# Hybrid band dispersion of the uniform electron gas

## Premises

Hartree atomic units are used. $N$ spin-unpolarised electrons fill a periodic cube of side $L$ with a uniform neutralising background. Define

$$n=\frac{N}{L^3}=\frac{3}{4\pi r_s^3},\qquad k_F=(3\pi^2n)^{1/3},\qquad g=\frac{2\pi}{L}.$$

The hybrid functional is a fraction $a$ of Fock exchange, $0<a\le1$, plus a semilocal functional of the density. The Fock term has the kernel

$$v(q)=\frac{4\pi}{q^2+\lambda^2}.$$

The Coulomb kernel is $\lambda=0$. The screened kernel, $\lambda>0$, is finite at $q=0$.

Occupy doubly the plane waves $\mathbf k=g\mathbf m$, with integer vectors $|\mathbf m|\le M$ and integer $M$. The density is uniform, so the Hartree potential cancels that of the background and the semilocal potential is a constant $C$. The Fock operator couples equal spins and is translation invariant, hence diagonal in plane waves. The determinant therefore solves the generalised Kohn–Sham equations self-consistently, with

$$\varepsilon(\mathbf k)=\frac{k^2}{2}+a\Sigma(\mathbf k)+C,\qquad \Sigma(\mathbf k)=-\frac1{L^3}\sum_{\mathbf k'\,\mathrm{occ}}v(|\mathbf k-\mathbf k'|).\tag{1}$$

The term $\mathbf k'=\mathbf k$ is the same for all occupied waves; for $\lambda=0$ assign it any finite value. Like $C$, it cancels from differences between occupied levels. With $s=\lambda^2/g^2$, each other partner $\mathbf m'$ contributes to $\Sigma$ the amount

$$-\frac{1}{\pi L}\,\frac{1}{|\mathbf m-\mathbf m'|^2+s}.$$

## Smallest model: seven plane waves

For $M=0$ there is a single occupied level and no band width. The next closed shell, $M=1$, holds the origin and its six neighbours, so $N=14$. The six outer waves are degenerate by cubic symmetry. Count the partners of each wave by squared distance:

| Wave | Distance² 1 | Distance² 2 | Distance² 4 |
|---|---|---|---|
| centre | 6 | 0 | 0 |
| outer | 1 | 4 | 1 |

The occupied width is the difference of the two levels:

$$W_7=\frac{g^2}{2}+\Delta W_7,\qquad \Delta W_7=\frac{a}{\pi L}D_1(s),$$

$$D_1(s)=\frac5{1+s}-\frac4{2+s}-\frac1{4+s}=\frac{4}{(1+s)(2+s)}+\frac{3}{(1+s)(4+s)}.\tag{2}$$

Both terms of the last form are positive and decrease with $s$. Exchange thus widens the band, because the centre has the closer partners, and screening reduces the widening.

For the Coulomb kernel $D_1(0)=11/4$. With $k_FL=(42\pi^2)^{1/3}$,

$$\Delta W_7=\frac{11a}{4\pi L}=\frac{11}{4(42\pi^2)^{1/3}}\,\frac{ak_F}{\pi}.\tag{3}$$

## Slope at the top of the band

A finite set of levels has a finite slope, so the velocity is followed as the shell grows. Take the difference quotient between $\mathbf m=(0,0,M-1)$ and $(0,0,M)$:

$$u_M=\frac{\varepsilon(0,0,gM)-\varepsilon(0,0,gM-g)}{g}=g\left(M-\tfrac12\right)+\frac a\pi\,\frac{D_M(s)}{2\pi}.\tag{4}$$

Here $D_M/(\pi L)$ is the difference of the two values of $\Sigma$. To find it, group the occupied waves into columns along $z$. A column at $\rho^2=m_x^2+m_y^2\le M^2$ runs from $m_z=-h$ to $h$, with $h=\lfloor\sqrt{M^2-\rho^2}\rfloor$. The step from $M-1$ to $M$ shifts each column sum by one place, and all terms cancel except those at the two ends:

$$D_M(s)=\sum_{\text{columns}}\left[\frac1{\rho^2+(M-1-h)^2+s}-\frac1{\rho^2+(M+h)^2+s}\right].\tag{5}$$

For $M=1$ this is (2). There are at most $(2M+1)^2$ columns, and $gM\to k_F$ as $M\to\infty$ at fixed density.

**Coulomb kernel.** For $\rho>0$ one has $0\le M-1-h\le\rho^2/M$, so the first term in (5) differs from $1/\rho^2$ by at most $1/M^2$. On the axis it equals 1. The second term is at most $1/M^2$. Summed over the columns, these corrections stay bounded:

$$D_M(0)=\sum_{0<\rho\le M}\frac1{\rho^2}+O(1)=2\pi\ln M+O(1).$$

Hence

$$u_M=\frac a\pi\ln M+O(1).\tag{6}$$

**Screened kernel.** Each column contributes between 0 and $1/s$. Then $D_M\le(2M+1)^2g^2/\lambda^2$, which tends to $4k_F^2/\lambda^2$. The slope stays bounded.

## General statement: the infinite gas

For $L\to\infty$ at fixed density, (1) becomes

$$\Sigma(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|).$$

Use $\nabla_{\mathbf k}v=-\nabla_{\mathbf k'}v$ and the divergence theorem. With $\mu$ the cosine of the angle between $\mathbf k$ and $\mathbf k'$,

$$\frac{d\Sigma}{dk}=\frac{k_F^2}{4\pi^2}\int_{-1}^1\mu\,v\!\left(\sqrt{k^2+k_F^2-2kk_F\mu}\right)d\mu.\tag{7}$$

This holds for a continuous kernel, and for the Coulomb kernel at $k\ne k_F$. Both of our kernels decrease with $q$, so positive $\mu$ outweighs negative $\mu$ and the band rises monotonically. The occupied width is then $\varepsilon(k_F)-\varepsilon(0)=k_F^2/2+\Delta W$.

### Coulomb kernel

The angular integration in $\Sigma$ leaves

$$\Sigma(k)=-\frac1{\pi k}\int_0^{k_F}k'\ln\left|\frac{k+k'}{k-k'}\right|dk'.$$

With $x=k/k_F$, the radial integration gives

$$\varepsilon(k)=\frac{k^2}2-a\,\frac{2k_F}{\pi}F(x)+C,\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{8}$$

The limits $F(0)=1$ and $F(1)=1/2$ yield

$$\Delta W=\frac{ak_F}{\pi}.\tag{9}$$

The velocity $u=d\varepsilon/dk$ is

$$u=k+\frac a\pi\left[\frac{1+x^2}{2x^2}\ln\left|\frac{1+x}{1-x}\right|-\frac1x\right].\tag{10}$$

As $x\to1$ the bracket behaves as $\ln(2/|1-x|)-1$, so the Fermi velocity diverges logarithmically.

### Kernel finite at $q=0$

In (7) set $k=k_F$ and $\mu=1-q^2/(2k_F^2)$:

$$u_F=k_F+\frac a{4\pi^2}\int_0^{2k_F}q\left(1-\frac{q^2}{2k_F^2}\right)v(q)\,dq.\tag{11}$$

For the Coulomb kernel the integrand grows as $1/q$ at small $q$, which is the source of the logarithm. For any continuous kernel with $|v|\le v_{\max}$, (11) gives $|u_F-k_F|\le ak_F^2v_{\max}/(2\pi^2)$, and the divergence is removed.

For the screened kernel, with $b=\lambda/k_F$,

$$u_F=k_F+\frac a\pi G(b),\qquad G(b)=\frac12\left(1+\frac{b^2}2\right)\ln\left(1+\frac4{b^2}\right)-1.\tag{12}$$

As $b\to0$, $G$ behaves as $\ln(2/b)-1$. For $\lambda>0$, (5) is a Riemann sum for the surface integral (7) at $k_F$, so $D_M(s)/2\pi\to G(b)$.

For the width, integrate over spheres of radius $q$ centred on $\mathbf k$. At $k=0$ they lie inside the Fermi sphere for $q<k_F$. At $k=k_F$ the fraction inside is $\tfrac12(1-q/2k_F)$ for $q<2k_F$. Thus

$$\Delta W=\frac a{2\pi^2}\left[\int_0^{k_F}q^2v\,dq-\frac12\int_0^{2k_F}q^2\left(1-\frac q{2k_F}\right)v\,dq\right],$$

which evaluates to

$$\Delta W=\frac{ak_F}\pi\left[1-2b\arctan\frac1b+b\arctan\frac2b-\frac{b^2}4\ln\left(1+\frac4{b^2}\right)\right].\tag{13}$$

## Numbers

Take the interior of a model metal line, treated as a uniform gas. The assumed parameters are $r_s$ = 3.25, $a$ = 0.25 and, for the screened kernel, $\lambda$ = 0.2 bohr⁻¹. All results belong to this model. They are based on $k_F$ = 0.591 bohr⁻¹ and $b$ = 0.339; the seven-wave cube has $L$ = 12.6 bohr and $s$ = 0.162.

| Energy (eV) | Seven waves | Infinite gas |
|---|---|---|
| kinetic width | 3.37 | 4.74 |
| Coulomb widening | 0.472 | 1.28 |
| screened widening | 0.380 | 0.677 |

The next table gives the exchange part of the slope (4) in units of $a/\pi$, at fixed density and fixed $\lambda$.

| $M$ | $N$ | Coulomb: $D_M(0)/2\pi$ | $D_M(0)/2\pi-\ln M$ | Screened: $D_M(s)/2\pi$ |
|---|---|---|---|---|
| 1 | 14 | 0.438 | 0.438 | 0.352 |
| 2 | 66 | 1.030 | 0.337 | 0.722 |
| 4 | 514 | 1.705 | 0.319 | 0.890 |
| 8 | 4218 | 2.388 | 0.308 | 0.909 |
| 16 | 34154 | 3.069 | 0.297 | 0.904 |

The last column tends to $G(b)$ = 0.893, which corresponds to $u_F/k_F$ = 1.12. For the Coulomb kernel, (10) gives $u/k_F$ = 1.57 at $1-x$ = 0.01 and $u/k_F$ = 2.20 at $1-x$ = 0.0001.

The plot below shows $u/k_F$ against $x=k/k_F$ in the infinite gas with $r_s$ = 3.25 and $a$ = 0.25, from (10) for the Coulomb kernel and from (7) for the screened kernel with $\lambda$ = 0.2 bohr⁻¹. Both kernels raise the velocity above its kinetic part $u=k$. The Coulomb curve diverges logarithmically in a narrow peak at the Fermi surface, drawn only to a finite height, while the screened curve passes smoothly through $u_F/k_F$ = 1.12.

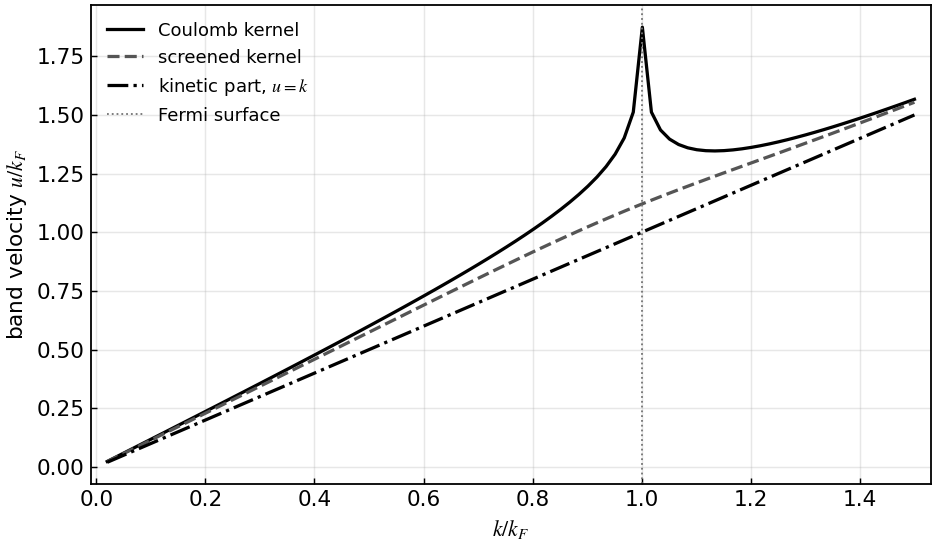

## Model against general statement

- **Width.** Seven waves give the sign of (9) and its proportionality to $ak_F$. By (3), their Coulomb widening is 0.369 times that of the infinite gas, independently of $a$ and $r_s$.
- **Velocity.** The logarithm appears with the same coefficient $a/\pi$ in (6), (10) and (12). It is cut off by the level spacing $1/M$, by the distance $|1-x|$ from the Fermi surface, or by the screening $b$, respectively.
- **Screening.** With $\lambda>0$ the band is still widened, by (2) and (13), and the slope at its top remains finite as $M\to\infty$.